ONE FRACTURE ENERGY FOR THE WHOLE BARRIER?
Channel cracking of an AlGaN barrier oxidised at the gate edge

A crack that runs through a tensile AlGaN barrier has to pay for new surface at every depth. The usual critical field charges one price, the same fracture energy from the top of the barrier to the bottom. Oxidation at the gate edge starts at the top, so the price varies with depth. This guide locates the assumption, removes it, and evaluates the correction for a barrier 25 nm thick.

Cover the lines below each "Predict" until you have an answer.

1. Premises and signs

The barrier is a c-plane wurtzite film on a thick buffer. Axis 3 points along +c, out of the film towards the gate. Axis 1 lies in the plane, from source to drain. The crack plane is normal to axis 1, and the crack runs along the gate edge.

- The in-plane strain e1 = e2 is measured from the relaxed lattice and is held fixed by the buffer. Tension is positive.
- E is the full electric field in the barrier, positive along +c. It is uniform and stays fixed while the crack opens.
- The top surface is free of traction. Barrier and buffer share the same elastic constants.
- A starter flaw exists, and the crack has run far enough for its front to keep a constant shape.
- The buffer holds the lower edge of the crack at the interface.
- Oxidation changes the fracture energy and nothing else. Its depth profile is the same all along the gate edge.

The fracture energy Γ is the energy absorbed per unit area of crack plane, with both new faces included.

2. The stress that drives the crack

The linear piezoelectric relations are

σ1 = (c11 + c12) e1 + c13 e3 − e31 E
σ3 = 2 c13 e1 + c33 e3 − e33 E

Predict: which condition removes the unknown strain e3?

The free surface requires σ3 = 0, so e3 = (e33 E − 2 c13 e1)/c33. Insert this in the first line:

σ1 = M e1 + k E
M = c11 + c12 − 2 c13²/c33
k = e33 c13/c33 − e31

For k > 0, a field along +c adds tension to the misfit stress M e1.

3. Where the assumption enters

First consider a long, straight edge crack of depth a inside the barrier. Its only length is a, so its energy release rate must be proportional to σ1² a/Y. Call the coefficient 2Z:

G_edge(a) = 2Z σ1² a/Y

Here Y = c11 − c13²/c33 is the plane-strain modulus, which relates σ1 to e1 when e2 is fixed and σ3 = 0. The number Z contains the remaining elastic geometry.

Far behind the front of a channel crack, the opened section looks like such an edge crack of depth h. The energy released per unit length of channel is therefore the energy released by deepening an edge crack from 0 to h:

∫₀ʰ G_edge(a) da = Z σ1² h²/Y

Dividing by h gives the steady-state release rate, G = Z σ1² h/Y.

Predict: what must this released energy pay for?

When the front advances by a unit length, it creates a strip of crack plane of height h. With z the depth below the surface, the strip absorbs ∫₀ʰ Γ(z) dz. The threshold is

Z σ1² h²/Y = ∫₀ʰ Γ(z) dz     (energy balance)

This is the point of entry. If Γ has the single value Γb at every depth, the right side is Γb h, and the threshold stress and field are

σ0 = √(Γb Y/(Z h))
E0 = (σ0 − M e1)/k

The release rate on the left side does not contain Γ. Dropping the assumption therefore changes the right side alone.

4. Dropping the assumption

Let Γb now denote the fracture energy of the unoxidised barrier, and let oxidation lower Γ near the surface. Define the missing fraction of the total price:

q = (1/h) ∫₀ʰ [1 − Γ(z)/Γb] dz

The energy balance becomes Z σ1² h/Y = Γb (1 − q). Its tensile solution is σ1 = σ0 √(1 − q), so

Ec = [σ0 √(1 − q) − M e1]/k

Predict: to first order in q, does the field fall by the fraction q/2?

The stress does, because √(1 − q) = 1 − q/2 − q²/8 − … . The field follows from a difference of two stresses, and the misfit stress M e1 does not shrink with q. The first correction is

ΔE = −q σ0/(2k)

Relative to the uncorrected field, for σ0 > M e1,

ΔE/E0 = −(q/2) · σ0/(σ0 − M e1)

The second factor is an amplifier. It exceeds 1 for a barrier under misfit tension, and it grows as the misfit stress approaches σ0.

For a definite profile, let the fracture energy rise from Γs at the surface towards Γb over a decay depth λ:

Γ(z) = Γb − (Γb − Γs) exp(−z/λ)

Integration gives

q = (1 − Γs/Γb) (λ/h) [1 − exp(−h/λ)]

5. Could a shallower crack get there first?

Weak material near the surface suggests a rival: a channel of depth a < h that stays in the cheap region.

Predict: what does the shallow channel lose in exchange for its lower price?

It releases less energy. With W(a) = ∫₀ᵃ Γ(z) dz, its own energy balance gives the threshold

σ1² = Y W(a)/(Z a²)

The dependence on depth follows from

d/da [W/a²] = [a Γ(a) − 2W(a)]/a³

Since Γ lies between Γs and Γb, we have W(a) ≥ a Γs and a Γ(a) ≤ a Γb. The numerator is therefore at most a(Γb − 2Γs). If Γs > Γb/2, it is negative at every depth, and the threshold falls all the way to a = h. The full-depth channel then has the lowest threshold, and the result of section 4 stands.

6. Size of the correction in the 25 nm barrier

The thickness is given. All other parameters below are assumed values for a model AlGaN barrier:

Elastic constants: c11 = 400 GPa, c12 = 140 GPa, c13 = 105 GPa, c33 = 400 GPa
Piezoelectric constants: e33 = 1.0 C/m², e31 = −0.5 C/m²
Misfit strain: e1 = 0.007
Channel-crack factor: Z = 2
Fracture energy, unoxidised: Γb = 1.8 J/m²
Fracture energy at the oxidised surface: Γs = 1.0 J/m²
Decay depth of the oxidation: λ = 2 nm

These give M = 485 GPa, Y = 372 GPa and k = 0.762 C/m². The surface value satisfies Γs > Γb/2, so the full-depth channel decides.

Step one, one fracture energy. The threshold stress is σ0 = 3.66 GPa and the misfit stress is M e1 = 3.39 GPa. The field has to supply the difference, which gives E0 = 0.351 V/nm.

Step two, the missing fraction. The profile gives q = 0.0356, so the threshold stress falls by 1.78 percent to first order.

Predict: by what percentage does the critical field fall? Use the amplifier before reading on.

The amplifier is σ0/(σ0 − M e1) = 13.7. The first correction is

ΔE = −0.0854 V/nm

which is −24.3 percent of E0. The square-root formula, without expansion, gives a change of −0.0861 V/nm and a critical field Ec = 0.265 V/nm. The ratio of the q² term to the first correction is q/4 = 0.00889.

A second shortcut would be to keep one fracture energy but use the oxidised surface value Γs for the whole thickness. The threshold stress would then be 2.73 GPa. This lies below the misfit stress, so the shortcut predicts cracking at zero field. The depth average instead gives a positive critical field for the same model barrier.

7. Turn the correction into an oxidation limit

Suppose the barrier carries a given field Eop = 0.2 V/nm along +c while oxidation slowly deepens. Keep Γs and Γb fixed and let λ grow.

Predict: which quantity should you solve for first, λ or q?

Solve for q. Setting Ec = Eop gives

q* = 1 − [(M e1 + k Eop)/σ0]²

For the model barrier q* = 0.0618. The decay depth then follows from

(1 − Γs/Γb) (λ*/h) [1 − exp(−h/λ*)] = q*

whose numerical solution is λ* = 3.48 nm. The left side increases with λ*, so a smaller decay depth leaves the barrier below the cracking threshold and a larger one puts it above. Given a growth law λ(t), the time at which λ(t) = λ* is the cracking lifetime of this model.

The critical field Ec is plotted against the decay depth λ for the 25 nm barrier, with Γs, Γb and all other parameters held at the values of section 6. It starts close to the single-energy value E0, falls as the oxidation deepens, and meets the given field Eop at λ* = 3.48 nm.

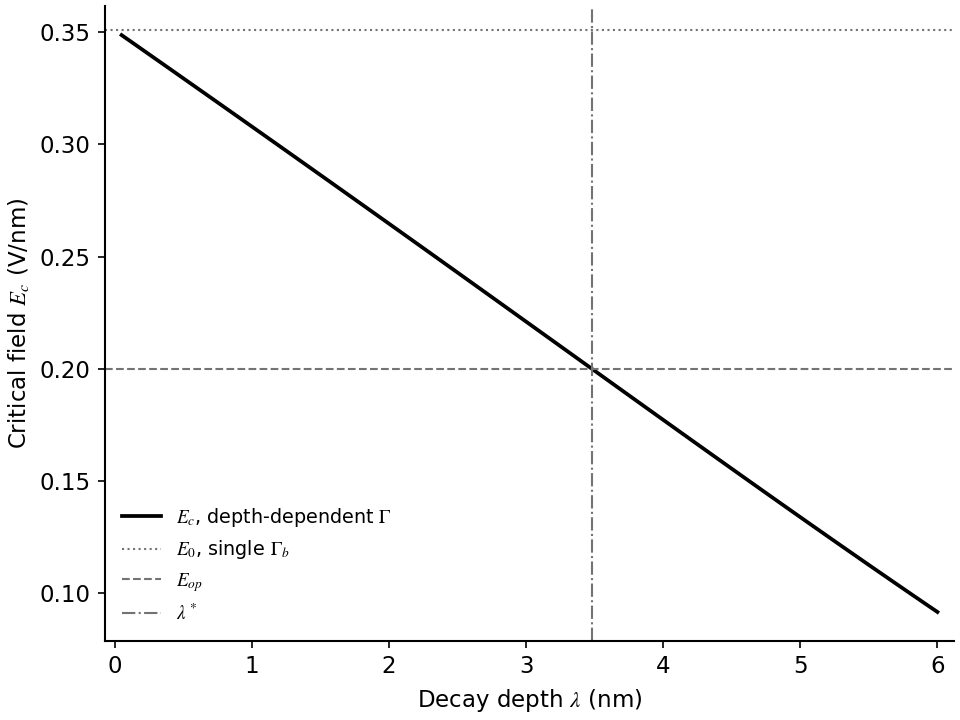

8. Check your understanding

Question 1. Replace the exponential profile by a layer of thickness d with constant fracture energy Γs, above material with Γb. Which d leaves Ec unchanged?

Answer. The layer has q = (1 − Γs/Γb) d/h. Equating this to the exponential result gives d = λ[1 − exp(−h/λ)]. The bound in section 5 used the limits Γs and Γb without the shape of the profile, so it covers this layer too.

Question 2. Two barriers have the same σ0, k and q, but one has the larger misfit stress. Both have σ0 > M e1. Which has the larger absolute correction, and which the larger relative one?

Answer. The absolute first correction −q σ0/(2k) does not contain M e1, so it is the same for both. The barrier with the larger misfit stress has the smaller E0, and hence the larger relative correction.

Question 3. At fixed Γs, Γb and λ, how does the absolute first correction scale with thickness when exp(−h/λ) is dropped?

Answer. Then q is proportional to 1/h, while σ0 is proportional to 1/√h. Their product makes ΔE proportional to h^(−3/2). Under these premises, halving the thickness multiplies the absolute correction by 2√2.